\subsection*{A wrong attempt}

\textbf{Lecturer:} Your count of 7 data backgrounds for the 72-bit word is wrong. The derivation you are about to give contains a false line, and we will look for it once everything is on the board. Begin with the conventions.

\textbf{Student:} The word has 64 data bits and 8 check bits. The check bits are directly accessible, so a test can write and read any pattern in all $B=72$ positions, without the encoder choosing some of them. I number the bits $i=0,1,\dots,B-1$. A background is a pattern of $B$ bits, and each background is written together with its complement, in which every bit is inverted. A background and its complement count as one background.

\textbf{Lecturer:} And the requirement?

\textbf{Student:} For coupling faults inside the word, every pair of bits must be placed in all four states 00, 01, 10 and 11. I stack $k$ backgrounds as the rows of a table, with entry $x_{r,i}$ for bit $i$ in background $r=0,1,\dots,k-1$. Bit $i$ then owns the column
\begin{equation}
c_i=(x_{0,i},x_{1,i},\dots,x_{k-1,i}).
\label{eq:column}
\end{equation}
Two bits with the same column are equal in every background and in every complement, so they never reach 01 or 10. The columns must therefore differ. Since the complements supply the remaining states, I write
\begin{equation}
\text{all four states for } (i,j)\iff c_i\neq c_j
\qquad\text{(wrong)}.
\label{eq:wrongcondition}
\end{equation}
There are $2^k$ different columns of length $k$, so I need $2^k\geq B$, which gives
\begin{equation}
k=\lceil\log_2 B\rceil=\lceil 6.17\rceil=7
\qquad\text{(wrong)}.
\label{eq:wrongcount}
\end{equation}
As a construction, I give bit $i$ the binary digits of its own number $i$, with the lowest digit in row 0. All 72 columns are different.

\subsection*{The symptom}

\textbf{Lecturer:} Put $B=2$ into your formula.

\textbf{Student:} It gives one background. I take 01, and its complement is 10.

\textbf{Lecturer:} Where are 00 and 11?

\textbf{Student:} Missing. But a two-bit word is a degenerate case. With 72 bits there are 7 rows, and somewhere among them two given bits will agree.

\textbf{Lecturer:} Test that on bits 63 and 64 of your own construction. Read their digits from row 0 upwards.

\textbf{Student:} They are
\begin{equation}
\begin{aligned}
c_{63}&=(1,1,1,1,1,1,0),\\
c_{64}&=(0,0,0,0,0,0,1).
\end{aligned}
\label{eq:badpair}
\end{equation}
They differ in every row.

\textbf{Lecturer:} So each background puts this pair in 10 or 01. What does the complement do to those states?

\textbf{Student:} It turns 10 into 01 and 01 into 10. The pair never reaches 00 or 11, although its columns are different.

\textbf{Lecturer:} That contradicts the requirement you started from. Here is a fault that slips through. Suppose bit 64 is forced to 0 whenever bit 63 holds 1, and is otherwise sound. Let the test write a whole word and then read it back, and let this be the sole fault. Whenever your patterns put 1 in bit 63, they put 0 in bit 64 anyway. Every read agrees with what was written, and the word passes.

\subsection*{The faulty line}

\textbf{Student:} Then the error must be in \eqref{eq:wrongcondition}. But the implication from left to right still looks sound to me.

\textbf{Lecturer:} It is sound. If all four states occur, the columns differ. The reverse implication is false. You said that the complements supply the remaining states. Work out what one background and its complement supply together.

\textbf{Student:} If the two bits differ in row $r$, I get 01 and 10. If they agree in row $r$, I get 00 and 11.
\begin{equation}
\begin{aligned}
x_{r,i}\neq x_{r,j}&\;\Rightarrow\;\{01,10\},\\
x_{r,i}=x_{r,j}&\;\Rightarrow\;\{00,11\}.
\end{aligned}
\label{eq:twokinds}
\end{equation}

\textbf{Lecturer:} So a complement never turns disagreement into agreement. One row delivers one of these two sets, and you need both sets.

\subsection*{The mended derivation}

\textbf{Student:} Then every pair needs a row in which its bits differ and a row in which they agree. The first demand says that the columns are not equal. The second says that they are not complementary. Writing $\bar c_i$ for the column $c_i$ with every entry inverted, I get
\begin{equation}
\text{all four states for } (i,j)\iff c_j\neq c_i
\ \text{ and }\ c_j\neq\bar c_i .
\label{eq:condition}
\end{equation}

\textbf{Lecturer:} Now count how many bits can satisfy \eqref{eq:condition} together.

\textbf{Student:} Here I object. With 7 rows there are 128 columns, and I use 72 of them. There is plenty of room to choose columns that avoid each other's complements.

\textbf{Lecturer:} Sort the columns into groups $\{c,\bar c\}$. A column is never its own complement, so each group has exactly two members, and the $2^k$ columns form $2^{k-1}$ groups. How many bits may draw their column from one group?

\textbf{Student:} One. Two bits in the same group have equal or complementary columns, and \eqref{eq:condition} forbids both. So
\begin{equation}
B\leq 2^{k-1}.
\label{eq:bound}
\end{equation}
With 7 rows there are 64 groups for 72 bits. No choice of columns can work.

\textbf{Lecturer:} That is the lower bound. To have a minimum, you must also show that \eqref{eq:bound} is enough.

\textbf{Student:} If $B\leq 2^{k-1}$, I give each bit a group of its own and pick either member as its column. No two columns are then equal or complementary, so by \eqref{eq:condition} every pair reaches all four states. The minimum is the smallest integer $k$ that satisfies \eqref{eq:bound}. Taking logarithms gives $k-1\geq\log_2 B$, hence
\begin{equation}
k_{\min}=1+\lceil\log_2 B\rceil,\qquad B\geq 2 .
\label{eq:result}
\end{equation}

\textbf{Lecturer:} Run your two-bit check again.

\textbf{Student:} Now $k_{\min}=2$. The backgrounds 00 and 01 have the complements 11 and 10, and all four states are there. For the 72-bit word,
\begin{equation}
k_{\min}=1+\lceil 6.17\rceil=8.
\label{eq:number}
\end{equation}

\textbf{Student:} Must I throw away my binary numbering?

\textbf{Lecturer:} No. Keep its 7 rows and add one solid background, all zeros, whose complement is all ones. What does the new row do?

\textbf{Student:} It gives every pair 00 and 11. The old rows give every pair 01 and 10, because two different numbers differ in at least one binary digit. Together they satisfy \eqref{eq:condition} for every pair.

\textbf{Lecturer:} And the fault between bits 63 and 64?

\textbf{Student:} The all-ones word writes 11 to that pair. Bit 64 is forced to 0, the pair reads 10, and the fault is detected.

\subsection*{The size of the error}

\textbf{Student:} One more objection. I have a set of 7 backgrounds for a word of 64 bits that does meet the requirement. Why should 8 more bits cost another background?

\textbf{Lecturer:} Put $B=64$ into \eqref{eq:bound}.

\textbf{Student:} With 7 rows there are 64 groups. Each of the 64 data bits gets one, and none is left over. The first check bit already has to share a group.

\textbf{Lecturer:} So your number is right for the data bits alone and wrong for the full word. The check bits are stored in cells of the same word, and the requirement covers every pair that contains them.

\textbf{Student:} How much do I lose if I stay with 7 backgrounds?

\textbf{Lecturer:} First find the pairs that fail in your construction. Inverting all 7 digits of the number $i$ subtracts it from the number whose digits are all 1:
\begin{equation}
i\;\longmapsto\;2^{7}-1-i=127-i .
\label{eq:partner}
\end{equation}
The partner is a bit of the word if it does not exceed 71.

\textbf{Student:} That requires $i\geq 56$. The bits from 56 to 71 pair off from the outside inwards, beginning with 56 and 71 and ending with 63 and 64. That makes 8 failing pairs. Could a cleverer choice of columns have fewer?

\textbf{Lecturer:} Let group $g$ hold $n_g$ bits. Every pair inside a group fails, which makes $n_g(n_g-1)/2$ pairs. This number is at least $n_g-1$, because
\begin{equation}
\frac{n_g(n_g-1)}{2}-(n_g-1)=\frac{(n_g-1)(n_g-2)}{2}\geq 0
\label{eq:convex}
\end{equation}
for every integer $n_g\geq 0$. Sum over the groups.

\textbf{Student:} The $n_g$ add up to $B$, and there are 64 groups, so
\begin{equation}
\text{failing pairs}\;\geq\;\sum_g (n_g-1)
=72-64=8.
\label{eq:failing}
\end{equation}
My construction reaches this bound, so no other set of 7 backgrounds does better.

The smallest possible number of failing pairs is plotted against the word width $B$, with the number of backgrounds held at 7 or 8. With 7 backgrounds it is zero up to the 64 data bits, then grows by one pair for each further bit and reaches 8 at the full word. With 8 backgrounds it stays at zero over the whole range shown.

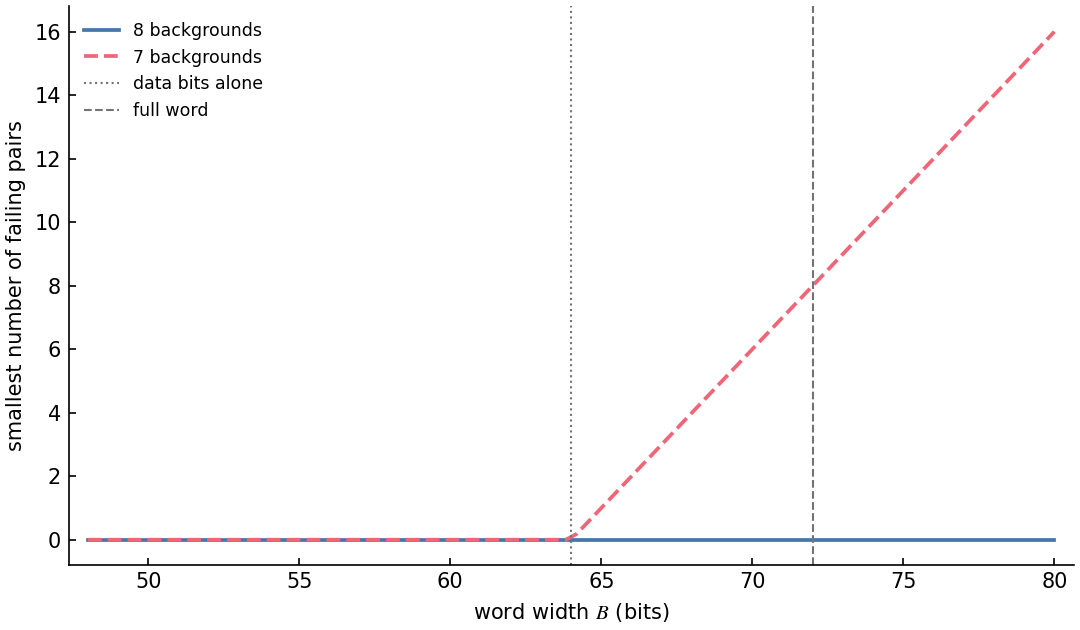

\textbf{Lecturer:} Each failing pair lacks two of its four states. Set that against the whole word.

\textbf{Student:} There are $B(B-1)/2=2556$ pairs with four states each. My set misses 16 pair states, a share of 0.156\%. With so small a share, may I call the set complete?

\textbf{Lecturer:} No. The requirement names every pair, and the fault we examined sits in one of the missing states and passes the test. State the error in the count as well.

\textbf{Student:} The wrong formula gives 7 backgrounds, which is 14 written patterns with the complements. The right one gives 8 backgrounds, or 16 patterns. I was one background short, which is 12.5\% of the correct number.

\textbf{Lecturer:} Comparing \eqref{eq:wrongcount} with \eqref{eq:result} shows that the slip costs one background for every word of two or more bits. In the 72-bit word, adding the solid background and its complement restores all the missing states.